# MgO against ZnO: which way does the radius-ratio border move when one parameter is changed?

## Question

MgO has the rock salt structure (as listed by Miglio 2020), with six anions around each cation. ZnO has the wurtzite structure, with four, and compiled lattice constants $a$ = 3.25 Å and $c$ = 5.207 Å (arXiv:1206.3780). I want to understand the difference with charged hard spheres. I assume charges $\pm ze$ with $z$ = 2, an oxide radius $r_-$ = 1.40 Å and, for a model standing in for MgO, a cation radius $r_+$ = 0.70 Å.

The contact rule puts the border between four and six neighbours at $r_+/r_-=\sqrt2-1$, but why should a crystal change structure just because its anions touch? Where is the border if one compares energies? And if I change one thing at a time (a radius, the charge, the pressure, the strength of tetrahedral bonding), which way does the balance move, and by how much?

## Answer

When the anions touch, a structure stops gaining energy from a smaller cation, but it keeps the advantage it already has. Its competitor needs a further decrease of the cation radius to catch up, so the energetic border lies below the geometric one. The response to a change depends on which side of anion contact you start from.

### Premises

The ions are hard spheres with central point charges. Write $\rho=r_+/r_-\le1$ and $b=r_++r_-$. The candidates are zinc blende, ideal wurtzite (regular tetrahedra), rock salt and CsCl. Each keeps its shape and adjusts its nearest cation–anion distance $d$. The ions are at rest, there is no macroscopic electric field, and the pressure is zero until stated otherwise. Energies and volumes are per formula unit.

### The geometric limits

Two neighbouring anions that subtend an angle $\theta$ at the cation are $2d\sin(\theta/2)$ apart. They cannot overlap, so

$$d\ge g\,r_-,\qquad g=\frac1{\sin(\theta/2)}=\sqrt{\frac{2}{1-\cos\theta}} .$$

The cation can touch all its neighbours if $b\ge g r_-$, that is, if $\rho\ge g-1$.

| Coordination | Shape | $\cos\theta$ | $g$ | Limit $g-1$ |
|---|---|---|---|---|
| 3 | triangle | $-1/2$ | $2/\sqrt3$ | 0.155 |
| 4 | tetrahedron | $-1/3$ | $\sqrt{3/2}$ | 0.225 |
| 6 | octahedron | $0$ | $\sqrt2$ | 0.414 |
| 8 | cube | $1/3$ | $\sqrt3$ | 0.732 |

In the four crystals the cations form the same lattice as the anions, so for $\rho\le1$ cation–cation contact adds no further condition.

### The energetic borders

The electrostatic energy is $-MK/d$, with $K=z^2e^2/4\pi\varepsilon_0$ = 57.6 eV Å. The Madelung constant $M$ follows from Ewald's sum. With a cation at the origin, lengths in units of $d$ and signs $q=\pm1$,

$$M=\frac{2\eta}{\sqrt\pi}-\sum_{j\ne0}q_j\frac{\operatorname{erfc}(\eta r_j)}{r_j}-\frac{4\pi}{V}\sum_{\mathbf k\ne0}\frac{e^{-k^2/4\eta^2}}{k^2}\sum_{l\in\text{cell}}q_l\cos(\mathbf k\cdot\mathbf r_l).$$

Here $V$ is the cell volume, $\mathbf k$ runs over the reciprocal lattice, and the result does not depend on the splitting parameter $\eta>0$. The sum gives

- zinc blende: $M_{\rm zb}$ = 1.6381
- ideal wurtzite: $M_4$ = 1.6413
- rock salt: $M_6$ = 1.7476
- CsCl: $M_8$ = 1.7627

Each crystal contracts until some pair of spheres touches, so

$$E=-\frac{MK}{r_-\max(1+\rho,\;g)} .\tag{1}$$

Consider two structures, of lower and higher coordination. While the cation touches its neighbours in both, they have the same $d$ and the larger $M$ wins. Below its geometric limit, the higher structure is stuck at $d=g_{\rm hi}r_-$ while the lower one goes on contracting. The energies cross where $M_{\rm lo}/(1+\rho)=M_{\rm hi}/g_{\rm hi}$, which gives

$$\rho^*=g_{\rm hi}\,\frac{M_{\rm lo}}{M_{\rm hi}}-1 .\tag{2}$$

| Border | Geometric | Energetic |
|---|---|---|
| zinc blende to rock salt | 0.414 | 0.326 |
| wurtzite to rock salt | 0.414 | 0.328 |
| rock salt to CsCl | 0.732 | 0.717 |

Each crossing lies between the geometric limits of its two structures, as the derivation requires. Wurtzite has the same $g$ as zinc blende and a larger $M$, so it represents fourfold coordination from here on, and $\rho^*$ means its border with rock salt.

Define $\Delta=E_{\text{wurtzite}}-E_{\text{rock salt}}$, which is positive when rock salt is favoured. Equation (1) gives two branches. On the **open branch**, $\rho\ge\sqrt2-1$,

$$\Delta=\frac{K(M_6-M_4)}{b}.\tag{3}$$

On the **jammed branch**, $\sqrt{3/2}-1\le\rho\le\sqrt2-1$, the anions of rock salt touch and

$$\Delta=K\left(\frac{M_6}{\sqrt2\,r_-}-\frac{M_4}{b}\right).\tag{4}$$

### Two starting points

**Model A** is your stand-in for MgO. It has $b$ = 2.10 Å and $\rho$ = 0.500, so it is on the open branch. It prefers rock salt by $\Delta$ = 2.91 eV.

**Model B** takes its bond length from ZnO. The volume per formula unit is $\sqrt3a^2c/4$ = 23.8 Å³. Equating this to the ideal wurtzite volume $16b^3/(3\sqrt3)$ gives $b$ = 1.978 Å. With the assumed oxide radius, $r_+$ = 0.578 Å and $\rho$ = 0.4126, just below the geometric limit 0.4142.

The contact rule therefore assigns four neighbours to B. The energy does not: B is far above $\rho^*$ and prefers rock salt by 3.04 eV, more strongly than A. With these radii, the hard-sphere energy fails to give the structure of ZnO. The following changes show what can reverse the preference.

### 1. Make the cation smaller

*Reasoning.* On the open branch both structures contract by the same fraction, so their energy difference grows by that fraction. A smaller cation then favours **rock salt**. On the jammed branch rock salt cannot contract, and the whole gain goes to **wurtzite**:

$$\frac{\partial\Delta}{\partial r_+}=-\frac{\Delta}{b}\quad\text{(open)},\qquad \frac{\partial\Delta}{\partial r_+}=+\frac{KM_4}{b^2}\quad\text{(jammed)}.$$

The first slope involves a difference of Madelung constants and the second a whole one. Where the branches meet, their magnitudes are in the ratio $M_4/(M_6-M_4)$ = 15.4. Removing 0.05 Å from the cation should change $\Delta$ by +0.069 eV in A and by −1.21 eV in B.

*Calculation.* Equation (1) gives +0.071 eV and −1.24 eV. Model B reaches the border at $r_+=\rho^*r_-$ = 0.460 Å.

Because the slope changes sign there, the geometric limit is the point where, at fixed $r_-$, rock salt has its **largest** advantage over wurtzite: 3.09 eV.

### 2. Make the anion larger, keeping the cation

*Reasoning.* On the open branch both structures expand equally and $\Delta$ falls with the slope $-\Delta/b$. On the jammed branch the distance $d$ grows $\sqrt2$ times as fast in rock salt as in wurtzite, so rock salt loses more:

$$\frac{\partial\Delta}{\partial r_-}=-\frac{K}{r_-^2}\left[\frac{M_6}{\sqrt2}-\frac{M_4}{(1+\rho)^2}\right].$$

The bracket is positive on the whole branch, since $(1+\rho)^2\ge3/2$ and $M_6/\sqrt2>2M_4/3$. Both models thus move towards wurtzite. Adding 0.05 Å should change $\Delta$ by −0.069 eV in A and by −0.607 eV in B.

*Calculation.* Equation (1) gives −0.068 eV and −0.574 eV. Model B reaches the border at $r_-=r_+/\rho^*$ = 1.76 Å.

For A, changes 1 and 2 both lower $\rho$ but move $\Delta$ in opposite directions. The ratio fixes the sign of $\Delta$, while its size also depends on the length scale.

The plot below shows $\Delta$ from (3) and (4) against $\rho$ at $z$ = 2, for the original $r_-$ = 1.40 Å and for an anion enlarged to 1.76 Å. Both curves cross zero at $\rho^*$ = 0.328, rise steeply along the jammed branch to a peak at the geometric limit 0.414, and fall slowly along the open branch; the larger anion only scales $\Delta$ down. Model A lies on the gentle slope and model B just to the left of the peak, both well on the rock salt side, $\Delta>0$.

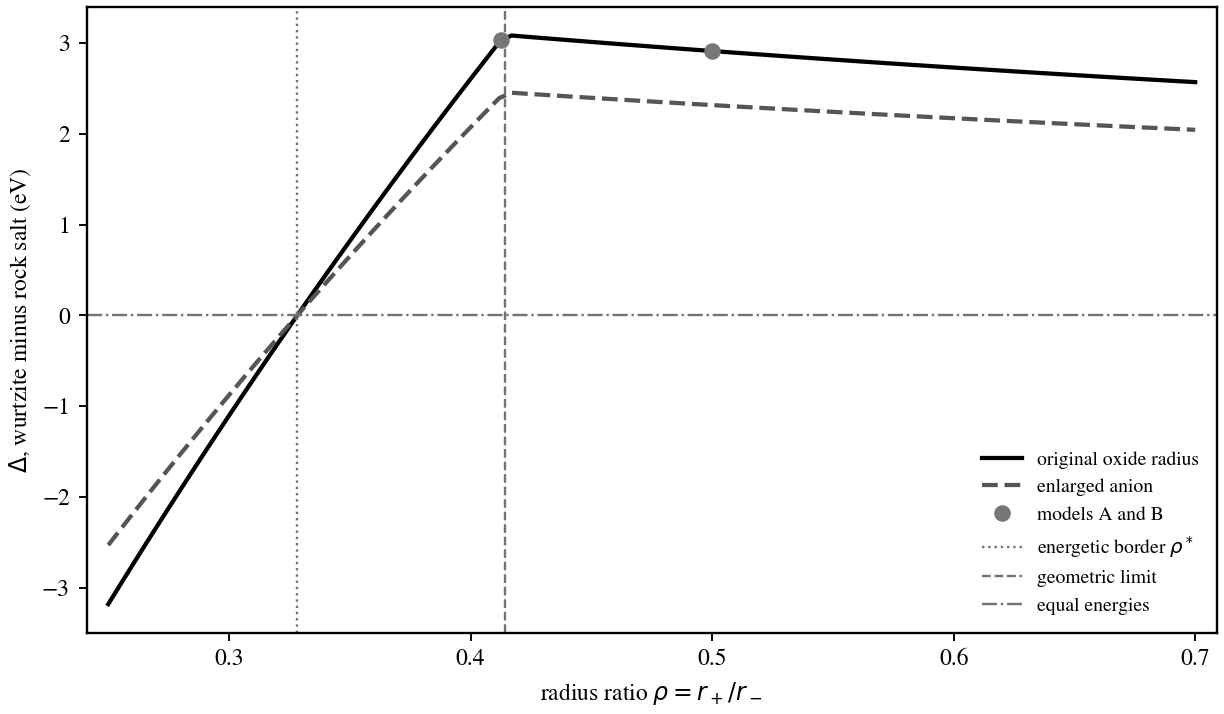

### 3. Divide the same bond differently

The lattice constants fix $b$ and leave its division into two radii open. Increase $r_-$ and decrease $r_+$ by the same amount.

*Reasoning.* The wurtzite energy depends on $b$ and stays the same. So does the rock salt energy on the open branch, and A should not respond. In B the jammed rock salt lattice is forced apart:

$$\left(\frac{\partial\Delta}{\partial r_-}\right)_b=-\frac{KM_6}{\sqrt2\,r_-^2}.$$

A transfer of 0.05 Å should change $\Delta$ by −1.82 eV.

*Calculation.* Model A remains on the open branch and is unchanged. For B, equation (1) gives −1.75 eV. Each model turns to wurtzite when $r_-$ exceeds $b/(1+\rho^*)$. A common oxide radius therefore makes B wurtzite and leaves A rock salt if

$$\frac{b_{\rm B}}{1+\rho^*}<r_-<\frac{b_{\rm A}}{1+\rho^*},$$

that is, between 1.49 Å and 1.58 Å. The upper end rests on the assumed radius sum $b_{\rm A}$.

Define **model B′** by the bond length of B and an assumed $r_-$ = 1.50 Å, inside this window. It has $\rho$ = 0.318 and $\Delta$ = −0.354 eV, so it is wurtzite.

### 4. Reduce the ionic charge

*Reasoning.* Every energy in (1) is proportional to $z^2$, and the charge has dropped out of (2). The border does **not move**, and the fractional change of $\Delta$ is, to first order, twice that of $z$. Going from $z$ = 2 to 1.8 should change $\Delta$ in A by −0.583 eV.

*Calculation.* The change is −0.554 eV, and $\Delta$ keeps its sign. Representing covalency by a reduced charge, the same in both structures, cannot turn A or B into wurtzite at fixed radii.

### 5. Apply pressure

*Reasoning.* At pressure $P>0$ compare the enthalpies $E+Pv$. Both terms increase with $d$, so the spheres keep their contacts. The balance becomes $\Delta+P(v_4-v_6)$, with $v_4=16d^3/(3\sqrt3)$ for wurtzite and $v_6=2d^3$ for rock salt. On the jammed branch

$$v_4-v_6=r_-^3\left[\frac{16(1+\rho)^3}{3\sqrt3}-4\sqrt2\right].$$

This vanishes at the tetrahedral limit and is positive above it, so pressure favours **rock salt** and lowers the border. CsCl does not compete on this branch: its energy is higher than that of rock salt, and so is its volume, $8r_-^3$.

Differentiating the condition of equal enthalpies at $P=0$ gives

$$\frac{d\rho^*}{dP}=-\frac{r_-(1+\rho^*)^2}{KM_4}\,(v_4-v_6)_{\rho^*}.$$

For the oxide radius of B′ the slope is −9.19 × 10⁻⁴ per GPa. A pressure of 5 GPa should shift the border by -0.0046, and the border should reach the radius ratio of B′ near 10.7 GPa.

*Calculation.* Solving $\Delta+P(v_4-v_6)=0$ for $\rho$ at 5 GPa gives a shift of -0.0044. For B′ itself, $v_4-v_6$ = 4.72 Å³, and the model's transition pressure is

$$P_t=-\frac{\Delta}{v_4-v_6},$$

or 12.0 GPa. It exceeds the linear estimate because the volume difference shrinks as the border moves down. Since $P_t\propto z^2$, the charge, which leaves the zero-pressure border alone, does set the pressure needed to cross it.

### 6. Give tetrahedral bonding an extra energy

Lower the wurtzite energy by an assumed amount $\delta$, independent of $d$, as a model of directional bonding. The balance becomes $\Delta-\delta$.

*Reasoning.* On the jammed branch $\Delta$ rises with $\rho$, so the crossing moves **up**, with the initial slope

$$\frac{d\rho^*}{d\delta}=\frac{r_-(1+\rho^*)^2}{KM_4}.$$

With the original oxide radius, an assumed $\delta$ = 1 eV should raise the border by 0.0261.

*Calculation.* Setting (4) equal to $\delta$ gives

$$1+\rho^*(\delta)=\frac{M_4}{M_6/\sqrt2-\delta\,r_-/K},$$

a rise of 0.0267. This crossing exists until $\delta$ reaches the maximum of $\Delta$, 3.09 eV, where it arrives at the geometric limit.

With the original radii, B becomes wurtzite for $\delta$ above 3.04 eV, whereas A remains rock salt for $\delta$ below 2.91 eV. These ranges do not overlap, so no common $\delta$ gives the structures of both MgO and ZnO. The extra binding would have to depend on the cation and be larger in B by more than 0.12 eV. Without any extra binding, the two models take the two observed structures when the oxide radius lies between 1.49 Å and 1.58 Å at fixed radius sums $b$. In this window the anions of A touch, so its cation–anion distance $\sqrt2\,r_-$ exceeds $b_{\rm A}$.